\section*{Orthonormality, completeness and normalisation of Bloch states}

\subsection*{Premises and conventions}

I write the lattice vectors as $\mathbf R=n_1\mathbf a_1+n_2\mathbf a_2+n_3\mathbf a_3$ with integer $n_j$. The primitive cell $C$ has volume $\Omega=|\mathbf a_1\cdot(\mathbf a_2\times\mathbf a_3)|$. Reciprocal lattice vectors $\mathbf G$ are those with $e^{i\mathbf G\cdot\mathbf R}=1$ for every $\mathbf R$. They are spanned by $\mathbf b_1,\mathbf b_2,\mathbf b_3$ with $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$, so the cell of the reciprocal lattice has volume $(2\pi)^3/\Omega$.

By $B$ I mean the first Brillouin zone, where I keep one point out of each set of boundary points that differ by some $\mathbf G$. Every wave vector is then equivalent, modulo $\mathbf G$, to one and only one point of $B$.

The electron is spinless and moves in a real, bounded, lattice-periodic potential $V(\mathbf r)$. Its Bloch states are
\begin{equation}
\psi_{n\mathbf k}(\mathbf r)=e^{i\mathbf k\cdot\mathbf r}u_{n\mathbf k}(\mathbf r),\qquad
u_{n\mathbf k}(\mathbf r+\mathbf R)=u_{n\mathbf k}(\mathbf r),\qquad \mathbf k\in B .
\end{equation}
It follows that a lattice translation multiplies the state by a phase:
\begin{equation}
\psi_{n\mathbf k}(\mathbf r+\mathbf R)=e^{i\mathbf k\cdot\mathbf R}\psi_{n\mathbf k}(\mathbf r).
\end{equation}

\subsection*{The problem in one cell}

I insert the Bloch form into the Schr\"odinger equation. Since $-i\hbar\nabla\,(e^{i\mathbf k\cdot\mathbf r}u)=e^{i\mathbf k\cdot\mathbf r}(-i\hbar\nabla+\hbar\mathbf k)u$, the periodic part obeys
\begin{equation}
h_{\mathbf k}u_{n\mathbf k}=\varepsilon_{n\mathbf k}u_{n\mathbf k},\qquad
h_{\mathbf k}=\frac{(-i\hbar\nabla+\hbar\mathbf k)^2}{2m}+V(\mathbf r).
\end{equation}
Integration by parts over $C$ leaves no surface term, because periodic functions give opposite contributions on opposite faces. Hence $h_{\mathbf k}$ is Hermitian, its eigenvalues are real, and
\begin{equation}
(\varepsilon_{m\mathbf k}-\varepsilon_{n\mathbf k})\int_C u^*_{n\mathbf k}u_{m\mathbf k}\,d^3r=0 .
\end{equation}
Eigenfunctions with different eigenvalues are therefore orthogonal. Inside a degenerate level I orthogonalise by the Gram--Schmidt procedure. After scaling each function I have the cell normalisation
\begin{equation}
\int_C u^*_{n\mathbf k}(\mathbf r)\,u_{m\mathbf k}(\mathbf r)\,d^3r=\delta_{nm}.
\end{equation}
Both functions in this integral carry the same $\mathbf k$.

With bounded $V$ and periodic boundary conditions on a finite cell, $h_{\mathbf k}$ is self-adjoint with compact resolvent. The spectral theorem for such operators says that its eigenfunctions are complete in the square-integrable periodic functions. Thus any such function $g$ has the expansion
\begin{equation}
g(\mathbf r)=\sum_n u_{n\mathbf k}(\mathbf r)\int_C u^*_{n\mathbf k}(\mathbf r')\,g(\mathbf r')\,d^3r' ,
\end{equation}
convergent in the mean-square sense. As an identity between distributions this reads
\begin{equation}
\sum_n u_{n\mathbf k}(\mathbf r)\,u^*_{n\mathbf k}(\mathbf r')=\sum_{\mathbf R}\delta(\mathbf r-\mathbf r'-\mathbf R).
\end{equation}
To verify the right-hand side, I apply it to $g$ over $\mathbf r'\in C$. One lattice vector brings $\mathbf r-\mathbf R$ into $C$, and the integral returns $g(\mathbf r-\mathbf R)=g(\mathbf r)$, as it must.

I now multiply by $e^{i\mathbf k\cdot(\mathbf r-\mathbf r')}$. Each delta function sets $\mathbf r-\mathbf r'=\mathbf R$ in the phase, so that
\begin{equation}
\sum_n\psi_{n\mathbf k}(\mathbf r)\,\psi^*_{n\mathbf k}(\mathbf r')
=\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\,\delta(\mathbf r-\mathbf r'-\mathbf R).
\label{eq:fixedk}
\end{equation}
The band sum at one $\mathbf k$ thus leaves a comb of delta functions. The sum over $\mathbf k$ has to remove all teeth but one.

\subsection*{Finite crystal: allowed wave vectors}

For the finite crystal I impose Born--von Karman conditions. I choose three linearly independent lattice vectors $\mathbf A_1,\mathbf A_2,\mathbf A_3$ and require every wave function to be unchanged under $\mathbf r\to\mathbf r+\mathbf A_j$. Integer combinations $\mathbf A$ of the $\mathbf A_j$ form a superlattice. The crystal $D$ consists of
\begin{equation}
N=\frac{|\mathbf A_1\cdot(\mathbf A_2\times\mathbf A_3)|}{\Omega}
\end{equation}
primitive cells $C+\mathbf R$, with one $\mathbf R$ from each class of lattice vectors modulo $\mathbf A$.

A Bloch state meets the condition when $e^{i\mathbf k\cdot\mathbf A_j}=1$. The allowed wave vectors are therefore the integer combinations of $\mathbf B_1,\mathbf B_2,\mathbf B_3$ with $\mathbf A_i\cdot\mathbf B_j=2\pi\delta_{ij}$. Each of them occupies the volume
\begin{equation}
v_k=\frac{(2\pi)^3}{N\Omega}.
\end{equation}
All $\mathbf G$ are among them, because the $\mathbf A_j$ are lattice vectors. The number of classes of allowed wave vectors modulo $\mathbf G$ is the ratio of the two cell volumes:
\begin{equation}
\frac{(2\pi)^3/\Omega}{(2\pi)^3/(N\Omega)}=N .
\end{equation}
Since $B$ holds one member of each class, it contains $N$ allowed wave vectors, as many as the crystal has primitive cells.

\subsection*{Finite crystal: orthonormality}

The tool I need is the lattice sum
\begin{equation}
S(\mathbf q)=\sum_{\mathbf R\in D}e^{i\mathbf q\cdot\mathbf R}
\end{equation}
for an allowed $\mathbf q$. Its terms do not change when $\mathbf R$ is replaced by $\mathbf R+\mathbf A$, so the choice of representatives is immaterial. Adding a fixed lattice vector $\mathbf T$ to every $\mathbf R$ permutes the classes and leaves the sum unchanged:
\begin{equation}
S(\mathbf q)=e^{i\mathbf q\cdot\mathbf T}S(\mathbf q).
\end{equation}
If $\mathbf q$ is not a reciprocal lattice vector, some $\mathbf T$ has $e^{i\mathbf q\cdot\mathbf T}\neq1$, which forces $S=0$. If $\mathbf q=\mathbf G$, every term is 1 and $S=N$. For two allowed points $\mathbf k,\mathbf k'$ of $B$, the difference can be a reciprocal lattice vector only when they coincide, hence
\begin{equation}
S(\mathbf k'-\mathbf k)=N\delta_{\mathbf k\mathbf k'} .
\end{equation}

I split the overlap over the crystal into its cells and use the translation phase of each state:
\begin{align}
\int_D\psi^*_{n\mathbf k}\psi_{m\mathbf k'}\,d^3r
&=\sum_{\mathbf R\in D}\int_C\psi^*_{n\mathbf k}(\mathbf r+\mathbf R)\,\psi_{m\mathbf k'}(\mathbf r+\mathbf R)\,d^3r\\
&=S(\mathbf k'-\mathbf k)\int_C e^{i(\mathbf k'-\mathbf k)\cdot\mathbf r}\,u^*_{n\mathbf k}u_{m\mathbf k'}\,d^3r .
\end{align}
For $\mathbf k\neq\mathbf k'$ the first factor vanishes, whatever the cell integral is. For $\mathbf k=\mathbf k'$ the exponential in the cell integral is 1, and the cell normalisation applies. The result is
\begin{equation}
\int_D\psi^*_{n\mathbf k}(\mathbf r)\,\psi_{m\mathbf k'}(\mathbf r)\,d^3r=N\,\delta_{nm}\,\delta_{\mathbf k\mathbf k'} .
\label{eq:orthfinite}
\end{equation}

\subsection*{Finite crystal: completeness}

Here I need the companion sum over wave vectors, $\sum_{\mathbf k\in B}e^{i\mathbf k\cdot\mathbf R}$. Its terms do not change under $\mathbf k\to\mathbf k+\mathbf G$. Adding a fixed allowed $\mathbf q$ to every $\mathbf k$ permutes the classes, so the sum equals $e^{i\mathbf q\cdot\mathbf R}$ times itself. It vanishes unless $e^{i\mathbf q\cdot\mathbf R}=1$ for all allowed $\mathbf q$.

To find when that happens I write $\mathbf R=\sum_j y_j\mathbf A_j$ with real $y_j$. Taking $\mathbf q=\mathbf B_j$ gives $e^{2\pi i y_j}=1$, so all $y_j$ are integers and $\mathbf R$ belongs to the superlattice. Therefore
\begin{equation}
\frac1N\sum_{\mathbf k\in B}e^{i\mathbf k\cdot\mathbf R}=
\begin{cases}1,&\mathbf R\ \text{in the superlattice},\\0,&\text{otherwise}.\end{cases}
\end{equation}
Summing \eqref{eq:fixedk} over the allowed $\mathbf k$ and dividing by $N$ yields
\begin{equation}
\frac1N\sum_{\mathbf k\in B}\sum_n\psi_{n\mathbf k}(\mathbf r)\,\psi^*_{n\mathbf k}(\mathbf r')
=\sum_{\mathbf A}\delta(\mathbf r-\mathbf r'-\mathbf A).
\end{equation}
On functions with the Born--von Karman period, integrated over $\mathbf r'\in D$, the right-hand side acts as $\delta(\mathbf r-\mathbf r')$. This is closure for the finite crystal. Its weight $1/N$ is the reciprocal of the norm in \eqref{eq:orthfinite}.

\subsection*{Infinite crystal: orthonormality}

Now $\mathbf k$ runs continuously through $B$ and a single Bloch state has no finite norm over all space. I give the overlap a meaning through wave packets. First I need the zone integral of a phase. Its integrand is periodic in the reciprocal lattice, so I may replace $B$ by the cell $\mathbf k=\sum_jx_j\mathbf b_j$ with $0\le x_j<1$:
\begin{equation}
\int_Be^{i\mathbf k\cdot\mathbf R}\,d^3k=\frac{(2\pi)^3}{\Omega}\prod_{j=1}^3\int_0^1e^{2\pi i n_jx_j}\,dx_j
=\frac{(2\pi)^3}{\Omega}\,\delta_{\mathbf R,\mathbf 0}.
\label{eq:zone}
\end{equation}
The phases are thus orthogonal on $B$, and by the theorem on Fourier series they are complete in the square-integrable functions there. Parseval's relation for two such functions $p$ and $s$ follows:
\begin{equation}
\sum_{\mathbf R}\Big[\int_Be^{i\mathbf k\cdot\mathbf R}p(\mathbf k)\,d^3k\Big]^*
\Big[\int_Be^{i\mathbf k\cdot\mathbf R}s(\mathbf k)\,d^3k\Big]
=\frac{(2\pi)^3}{\Omega}\int_Bp^*(\mathbf k)\,s(\mathbf k)\,d^3k .
\label{eq:parseval}
\end{equation}

I take $u_{n\mathbf k}$ to be chosen measurable in $\mathbf k$, and build packets from a finite number of bands with bounded measurable amplitudes $f_n(\mathbf k)$:
\begin{equation}
\phi_f(\mathbf r)=\int_BF_{\mathbf k}(\mathbf r)\,d^3k,\qquad
F_{\mathbf k}(\mathbf r)=\sum_nf_n(\mathbf k)\,\psi_{n\mathbf k}(\mathbf r).
\end{equation}
A second packet $\phi_g$ has amplitudes $g_n$ and integrand $H_{\mathbf k}(\mathbf r)=\sum_ng_n(\mathbf k)\psi_{n\mathbf k}(\mathbf r)$. Translation by $\mathbf R$ multiplies each integrand by $e^{i\mathbf k\cdot\mathbf R}$. I cut all space into cells and apply \eqref{eq:parseval} at each $\mathbf r$ in $C$:
\begin{align}
\int\phi_g^*\phi_f\,d^3r
&=\int_Cd^3r\sum_{\mathbf R}\Big[\int_Be^{i\mathbf k\cdot\mathbf R}H_{\mathbf k}(\mathbf r)\,d^3k\Big]^*
\Big[\int_Be^{i\mathbf k\cdot\mathbf R}F_{\mathbf k}(\mathbf r)\,d^3k\Big]\\
&=\frac{(2\pi)^3}{\Omega}\int_Bd^3k\int_CH^*_{\mathbf k}(\mathbf r)\,F_{\mathbf k}(\mathbf r)\,d^3r\\
&=\frac{(2\pi)^3}{\Omega}\sum_n\int_Bg_n^*(\mathbf k)\,f_n(\mathbf k)\,d^3k .
\end{align}
In the last step the factors $e^{\pm i\mathbf k\cdot\mathbf r}$ cancel, since both integrands carry the same $\mathbf k$, and the cell normalisation removes the cross terms between bands. The interchange of the integrals is allowed because $F_{\mathbf k}$ and $H_{\mathbf k}$ are square-integrable over $C\times B$.

Written with the overlap of single Bloch states, the left-hand side is a double integral over $\mathbf k$ and $\mathbf k'$ with weight $g_n^*(\mathbf k)f_m(\mathbf k')$. Comparing the two forms for all such amplitudes gives
\begin{equation}
\int\psi^*_{n\mathbf k}(\mathbf r)\,\psi_{m\mathbf k'}(\mathbf r)\,d^3r
=\frac{(2\pi)^3}{\Omega}\,\delta_{nm}\,\delta(\mathbf k-\mathbf k'),\qquad \mathbf k,\mathbf k'\in B .
\end{equation}
The equation is to be read under integrals over $\mathbf k$ and $\mathbf k'$. No continuity of $u_{n\mathbf k}$ in $\mathbf k$ was used.

\subsection*{Infinite crystal: completeness}

I integrate \eqref{eq:fixedk} over the zone and use \eqref{eq:zone}. The band sum is taken first, at each $\mathbf k$, and the identity is applied to a smooth function of $\mathbf r'$ that vanishes outside a bounded region. A finite number of $\mathbf R$ then contributes for $\mathbf r$ in any bounded region, and I may integrate term by term:
\begin{equation}
\frac{\Omega}{(2\pi)^3}\sum_n\int_B\psi_{n\mathbf k}(\mathbf r)\,\psi^*_{n\mathbf k}(\mathbf r')\,d^3k
=\sum_{\mathbf R}\delta_{\mathbf R,\mathbf 0}\,\delta(\mathbf r-\mathbf r'-\mathbf R)
=\delta(\mathbf r-\mathbf r').
\label{eq:closure}
\end{equation}
On the left the sum sign stands before the integral as a matter of notation; the order of evaluation is the one just stated.

\subsection*{Changing the normalisation}

If I replace $\psi_{n\mathbf k}$ by $c\,\psi_{n\mathbf k}$, the overlap gains a factor $|c|^2$ and the weight in the closure relation a factor $1/|c|^2$. Two choices remove the prefactors:
\begin{align}
c=\frac1{\sqrt N}:\quad&\text{overlap }\delta_{nm}\delta_{\mathbf k\mathbf k'},\quad\text{closure }\sum_{n}\sum_{\mathbf k\in B};\\
c=\sqrt{\frac{\Omega}{(2\pi)^3}}:\quad&\text{overlap }\delta_{nm}\delta(\mathbf k-\mathbf k'),\quad\text{closure }\sum_n\int_Bd^3k .
\end{align}
The first belongs to the finite crystal, the second to the infinite one. The two forms of the cell-normalised overlap are connected by the volume per allowed wave vector:
\begin{equation}
N\delta_{\mathbf k\mathbf k'}=\frac{(2\pi)^3}{\Omega}\,\frac{\delta_{\mathbf k\mathbf k'}}{v_k},\qquad
\sum_{\mathbf k'\in B}v_k\,\frac{\delta_{\mathbf k\mathbf k'}}{v_k}=1 .
\end{equation}
So $\delta_{\mathbf k\mathbf k'}/v_k$ plays the part of $\delta(\mathbf k-\mathbf k')$ when integrals over $B$ are written as sums with weight $v_k$.

\subsection*{Check on a constant potential}

I test the prefactors in one dimension with $V=0$ and lattice constant $a$. The cell-normalised states are $a^{-1/2}e^{i(k+G)x}$, with $G$ as band label. For two states with $G=0$ and $q=k'-k\neq0$, the cell integral times the sum over $N$ cells is
\begin{equation}
\frac{e^{iqa}-1}{iqa}\cdot\frac{e^{iqNa}-1}{e^{iqa}-1}=\frac{e^{iqNa}-1}{iqa}.
\end{equation}
An allowed $q$ has $e^{iqNa}=1$, so the overlap vanishes although the cell integral does not.

The wave-vector difference $q$ is varied continuously in the figure, with $V=0$ and $G=0$ for both states; the curves give the magnitude of the cell integral and that of the overlap divided by $N$, for $N=4$ and $N=8$. The overlap touches zero at every nonzero allowed $q$, a multiple of $2\pi/(Na)$, while the cell integral stays finite until $q$ reaches $2\pi/a$. With more cells the peak at small $q$ becomes narrower.

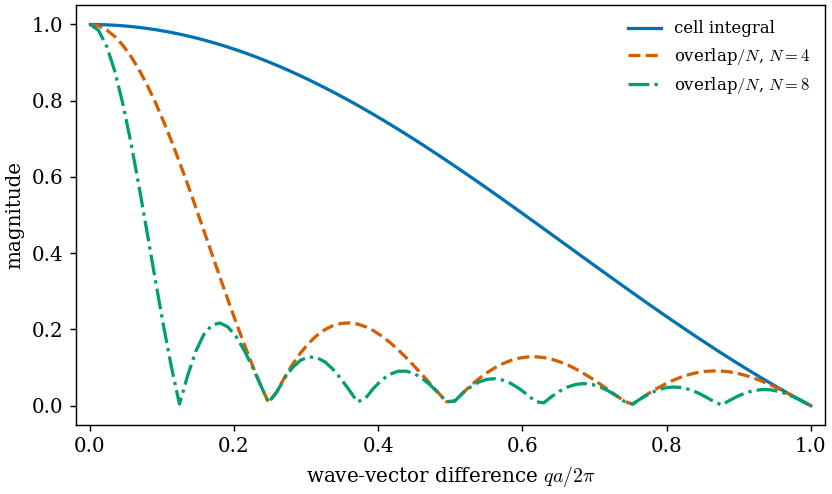

For closure I take the matrix element of the one-dimensional form of \eqref{eq:closure} with $g(x)=e^{-x^2/w^2}$ on both sides. The sum over $G$ joins the zones into the full line, with $q=k+G$:
\begin{equation}
\frac{a}{2\pi}\int_{-\infty}^{\infty}\frac1a\left|\sqrt\pi\,w\,e^{-q^2w^2/4}\right|^2dq=w\sqrt{\frac{\pi}{2}}
=\int_{-\infty}^{\infty}g^2\,dx .
\end{equation}
The weight $a/2\pi$ is confirmed, and the lattice constant drops out.

\subsection*{Illustration: wave vectors in a bcc metal cube}

I take a model contact metal with a body-centred cubic lattice, in a cube of edge $L=1$ cm and hence of volume $L^3=1$ cm$^3$. Its cubic lattice constant is an assumed $a=0.32$ nm. The primitive vectors are
\begin{equation}
\mathbf a_1=\tfrac a2(-1,1,1),\quad\mathbf a_2=\tfrac a2(1,-1,1),\quad\mathbf a_3=\tfrac a2(1,1,-1),
\end{equation}
which give $\Omega=a^3/2=0.0164$ nm$^3$. Since $\mathbf a_2+\mathbf a_3=a(1,0,0)$, and likewise for the other axes, the cube edges are lattice vectors when $L=Ma$ with integer $M$. Here $M$ is 31.25 million, an integer as required.

With the cube edges as $\mathbf A_j$, the allowed wave vectors are $\mathbf k=(2\pi/L)(p_1,p_2,p_3)$ with integer $p_j$. Their spacing along a cube axis is
\begin{equation}
\Delta k=\frac{2\pi}{L}=6.28\ \text{cm}^{-1}.
\end{equation}
The count in the zone is
\begin{equation}
N=\frac{L^3}{\Omega}=2M^3=6.10 \times 10^{22} .
\end{equation}
Each band of the model crystal thus has this number of Bloch states, spin not counted. With cell-normalised $u_{n\mathbf k}$, the same number is the integral of $|\psi_{n\mathbf k}|^2$ over the cube, while two states whose wave vectors differ by one step $\Delta k$ have zero overlap.